# Write error of a macrospin from matched asymptotics

A spin-transfer write fails when the free layer has not crossed the equator by the end of the current pulse. For a perpendicular macrospin driven above its instability threshold, the failure probability decays exponentially with pulse length. The prefactor follows from joining two simpler problems: noisy linear growth near the starting pole, and noiseless nonlinear rotation to the equator.

## Premises and conventions

1. The free layer is a single unit vector $\mathbf m$ at polar angle $\theta$ from the easy axis $\hat{\mathbf z}$. We write $x=m_z=\cos\theta$. The energy is $E_b\sin^2\theta$, and the thermal stability factor is $\Delta=E_b/(k_BT)$.
2. The spin polarization is collinear with $\hat{\mathbf z}$, and the current pulse is rectangular. The dimensionless current $i>1$ is measured in units of the current at which the starting pole $x=1$ loses stability.
3. With anisotropy field $B_k$ (in tesla), damping $\alpha$ and gyromagnetic ratio $\gamma$, the noiseless motion is
$$\frac{d\mathbf m}{dt}=-\gamma' B_k\,x\,\mathbf m\times\hat{\mathbf z}-\alpha\gamma' B_k\,(x-i)\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}),\qquad \gamma'=\frac{\gamma}{1+\alpha^2}.$$
4. Thermal noise produces isotropic diffusion on the sphere. Its strength is the same with and without current.
5. Before the pulse, $\mathbf m$ is in thermal equilibrium in the well around $x=1$.
6. The write error rate (WER) is the probability that $x>0$ at the end of the pulse.

Time is measured by $\tau=\alpha\gamma' B_k t$, and from here on $\tau$ denotes the pulse length unless a running time is indicated. The limit considered is $\Delta\to\infty$ at fixed $i$ and fixed
$$w=\Delta\,e^{-2(i-1)\tau}.$$
The pulse therefore lengthens logarithmically with $\Delta$. The low-error result follows by then taking $w$ small.

## Step 1: Drift and diffusion

Since $\mathbf m\times(\mathbf m\times\hat{\mathbf z})=x\,\mathbf m-\hat{\mathbf z}$, whose $z$ component is $x^2-1$, and since the precession term has no $z$ component,
$$\frac{dx}{d\tau}=-(i-x)(1-x^2),\qquad \frac{d\theta}{d\tau}=(i-\cos\theta)\sin\theta .$$

Neither the drift of $x$ nor the initial distribution depends on azimuth. The density $\rho(x,\tau)$ therefore obeys a closed Fokker–Planck equation with diffusion constant $D$:
$$\frac{\partial\rho}{\partial\tau}=\frac{\partial}{\partial x}\left\{(1-x^2)\left[(i-x)\rho+D\frac{\partial\rho}{\partial x}\right]\right\}.$$

The constant $D$ is fixed by equilibrium. At $i=0$ the probability current must vanish for the Boltzmann density $\rho\propto e^{-\Delta(1-x^2)}$. Its derivative is $2\Delta x\rho$, so $-x\rho+2D\Delta x\rho=0$ and
$$D=\frac{1}{2\Delta}.$$

## Step 2: Noisy linear growth near the pole

For small $\theta$, use the planar coordinates $u=\theta\cos\phi$ and $v=\theta\sin\phi$ in place of the sphere. Precession rotates this plane without changing the distribution of $\theta$, so it can be left out. The drift becomes $(i-1)\theta$, and isotropic diffusion adds a variance $2D\,d\tau=d\tau/\Delta$ to each component:
$$du=(i-1)u\,d\tau+\Delta^{-1/2}\,dW,$$
where $W$ is a standard Wiener process. The component $v$ obeys the same equation with independent noise.

Multiplying by the integrating factor $e^{-(i-1)\tau}$ gives, at an intermediate time $\tau_1$,
$$u(\tau_1)=e^{(i-1)\tau_1}U,\qquad U=u(0)+\Delta^{-1/2}\int_0^{\tau_1}e^{-(i-1)s}\,dW(s).$$

The initial density near the pole is proportional to $e^{-\Delta\theta^2}=e^{-\Delta(u^2+v^2)}$, so $u(0)$ is Gaussian with variance $1/(2\Delta)$. It is independent of the later noise, and the variances add:
$$\operatorname{Var}U=\frac{1}{2\Delta}+\frac{1-e^{-2(i-1)\tau_1}}{2(i-1)\Delta}\;\longrightarrow\;\frac{1}{2\Delta}\,\frac{i}{i-1}$$
when $(i-1)\tau_1$ is large. The first term is the thermal spread present before the pulse. The second is the noise received during the pulse.

Let $V$ be the corresponding amplitude for $v$, and define $A^2=U^2+V^2$. The sum of squares of two independent Gaussians with equal variance is exponentially distributed, here with mean $2\operatorname{Var}U$. Hence
$$P(A^2<a)=1-\exp\left[-\frac{i-1}{i}\,\Delta\,a\right].$$

At the end of this stage, $\theta_1=A\,e^{(i-1)\tau_1}$. The random amplitude $A$ acts as an effective initial angle for the motion that follows.

## Step 3: Why the two stages can be joined

Choose $\tau_1=\tau/2$. The definition of $w$ then gives
$$e^{(i-1)\tau_1}=\left(\frac{\Delta}{w}\right)^{1/4}.$$
Since $A$ is of order $\Delta^{-1/2}$, the angle $\theta_1$ is of order $\Delta^{-1/4}$ at fixed $w$. Two estimates justify the split.

- **Before $\tau_1$, nonlinearity drops out.** The drift is $(i-1)\theta+O(\theta^3)$, so the relative error in the growth rate is $O(\theta^2)$. Because $\theta$ grows exponentially, the accumulated error is $O(\theta_1^2)=O(\Delta^{-1/2})$. The curvature of the sphere also enters at relative order $\theta^2$.
- **After $\tau_1$, noise drops out.** While growth is still linear, later noise adds to the variance of the effective initial amplitude at most
$$\frac1\Delta\int_{\tau_1}^{\infty}e^{-2(i-1)s}\,ds=\frac{1}{2(i-1)\Delta}\left(\frac{w}{\Delta}\right)^{1/2}.$$
This is a fraction $O(\Delta^{-1/2})$ of $\operatorname{Var}U$. Once $\theta$ is of order one, the remaining time to the equator is bounded, and noise displaces the trajectory by $O(\Delta^{-1/2})$.

Both corrections vanish in the stated limit. The distribution of $\Delta A^2$ is continuous, so vanishing displacements of the trajectory produce a vanishing change in the error probability.

## Step 4: Noiseless motion to the equator

For $i>1$, the polar drift is positive everywhere between the poles. A trajectory with a smaller $\theta_1$ therefore reaches the equator later. There is a critical amplitude $A_*$ that reaches $x=0$ exactly at the end of the pulse, and a write fails when $A<A_*$.

With $x_1=\cos\theta_1$, separating variables in the equation for $x$ gives
$$\tau-\tau_1=\int_0^{x_1}\frac{dx}{(i-x)(1-x^2)}.$$

The partial fractions are
$$\frac{1}{(i-x)(1-x^2)}=\frac{1}{2(i-1)(1-x)}+\frac{1}{2(i+1)(1+x)}-\frac{1}{(i^2-1)(i-x)}.$$

Integrating each term and multiplying by $2(i-1)$ gives
$$2(i-1)(\tau-\tau_1)=-\ln(1-x_1)+\frac{i-1}{i+1}\ln(1+x_1)+\frac{2}{i+1}\ln\frac{i-x_1}{i}.$$

In the matching region $\theta_1\to0$, so $1-x_1\to\theta_1^2/2$ while the other two logarithms approach their values at $x_1=1$:
$$2(i-1)(\tau-\tau_1)=-\ln\frac{\theta_1^2}{2}+\frac{i-1}{i+1}\ln2+\frac{2}{i+1}\ln\frac{i-1}{i}.$$

Exponentiating and solving for $\theta_1^2$ collects the powers of two as $1+(i-1)/(i+1)=2i/(i+1)$. Therefore
$$\theta_1^2=4^{i/(i+1)}\left(\frac{i-1}{i}\right)^{2/(i+1)}e^{-2(i-1)(\tau-\tau_1)}.$$

Now insert $\theta_1^2=A_*^2e^{2(i-1)\tau_1}$. The intermediate time cancels:
$$A_*^2=4^{i/(i+1)}\left(\frac{i-1}{i}\right)^{2/(i+1)}e^{-2(i-1)\tau}.$$

## Step 5: The write error rate

The error probability is $P(A^2<A_*^2)$. Setting $a=A_*^2$ in the distribution from Step 2 supplies one more factor $(i-1)/i$. Since $1+2/(i+1)=(i+3)/(i+1)$, the limit at fixed $w$ is
$$\mathrm{WER}\to1-e^{-C(i)w},\qquad C(i)=4^{i/(i+1)}\left(\frac{i-1}{i}\right)^{(i+3)/(i+1)}.$$

For small $w$, the expansion $1-e^{-Cw}=Cw+O(w^2)$ gives the low-error result:
$$\boxed{\mathrm{WER}\simeq\Delta\,4^{i/(i+1)}\left(\frac{i-1}{i}\right)^{(i+3)/(i+1)}e^{-2(i-1)\tau}}$$

The order of limits is part of the result: $\Delta\to\infty$ at fixed $i$ and $w$, followed by $w\to0$.

**Strong-drive check.** Let $i\to\infty$ at fixed $i\tau$. The polar equation reduces to $d\theta/d\tau=i\sin\theta$, whose solution is $\tan(\theta/2)=\tan(\theta_0/2)\,e^{i\tau}$. Reaching the equator requires $\theta_0^2\simeq4e^{-2i\tau}$ for a small initial angle $\theta_0$. The initial thermal distribution then gives an error $4\Delta e^{-2i\tau}$. The boxed result has the same limit, because $C\to4$ and $e^{2\tau}\to1$.

**Role of noise during the pulse.** Keeping the initial thermal spread but removing the later noise would replace the mean of $A^2$, $i/[(i-1)\Delta]$, by $1/\Delta$. The low-error WER would then be larger by the factor $i/(i-1)$. Noise during the pulse lowers the error because it helps to move the magnetization away from the pole.

**Pulse length for a target error.** Solving the boxed result for $\tau$ gives
$$\tau=\frac{1}{2(i-1)}\ln\frac{C(i)\,\Delta}{\mathrm{WER}}.$$
Each further factor of ten in error reduction costs an additional $\ln(10)/[2(i-1)]$ in $\tau$. At fixed $i$ and fixed target error, a larger $\Delta$ requires a longer pulse: the initial angle is smaller, and the instability needs more time to amplify it.

## Numerical illustration: a cryogenic cell

Consider a model cryogenic cell with $\Delta$ = 250 and $i$ = 2, and a target WER of 10⁻⁶. The root-mean-square initial angle, $\Delta^{-1/2}$, is 3.62 degrees. The prefactor coefficient is $C$ = 0.794, so $C\Delta$ = 198.

The target formula gives a dimensionless pulse length $\tau$ = 9.55. To convert it to time, take an assumed damping $\alpha$ = 0.01, an assumed anisotropy field $B_k$ = 0.5 T, and $\gamma=2\mu_B/\hbar$, which assumes a g-factor of 2. The time unit is then
$$t_0=\frac{1+\alpha^2}{\alpha\gamma B_k},$$
which equals 1.14 ns. The required pulse is $t=\tau t_0$, or 10.9 ns. Lowering the error by another factor of ten lengthens it by 1.31 ns. These are leading-order results for the model cell.

The plot below shows the fixed-$w$ limit $1-e^{-Cw}$ and the low-error result $Cw$ against the dimensionless pulse length, for $\Delta$ = 250 and $i$ = 2. For short pulses the low-error result rises above one while the fixed-$w$ limit levels off. For longer pulses the two merge into a single exponential decay, which meets the target WER at $\tau$ = 9.55.

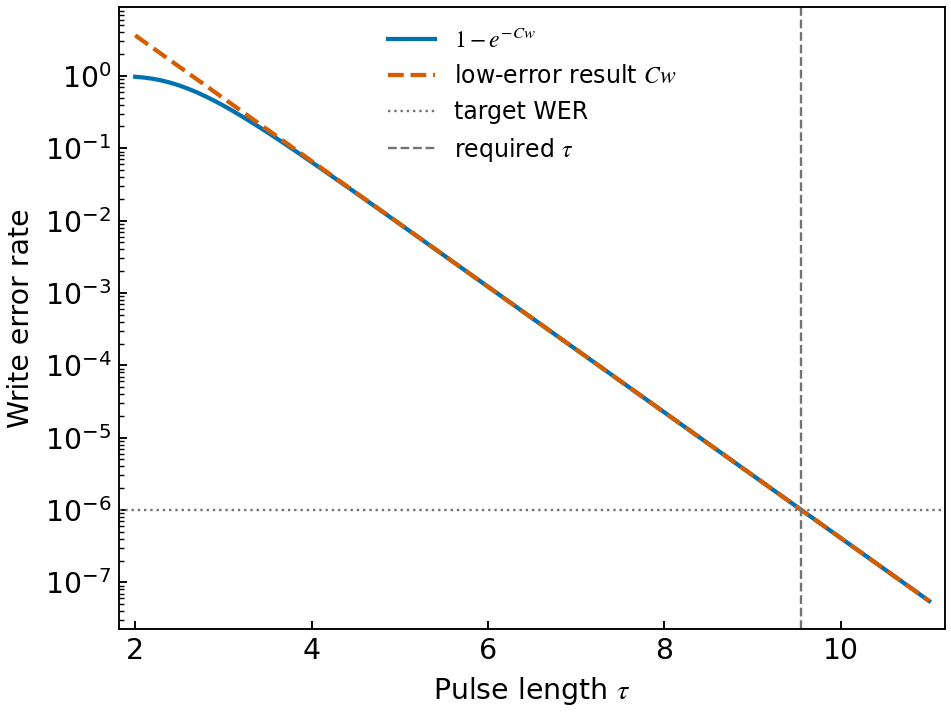

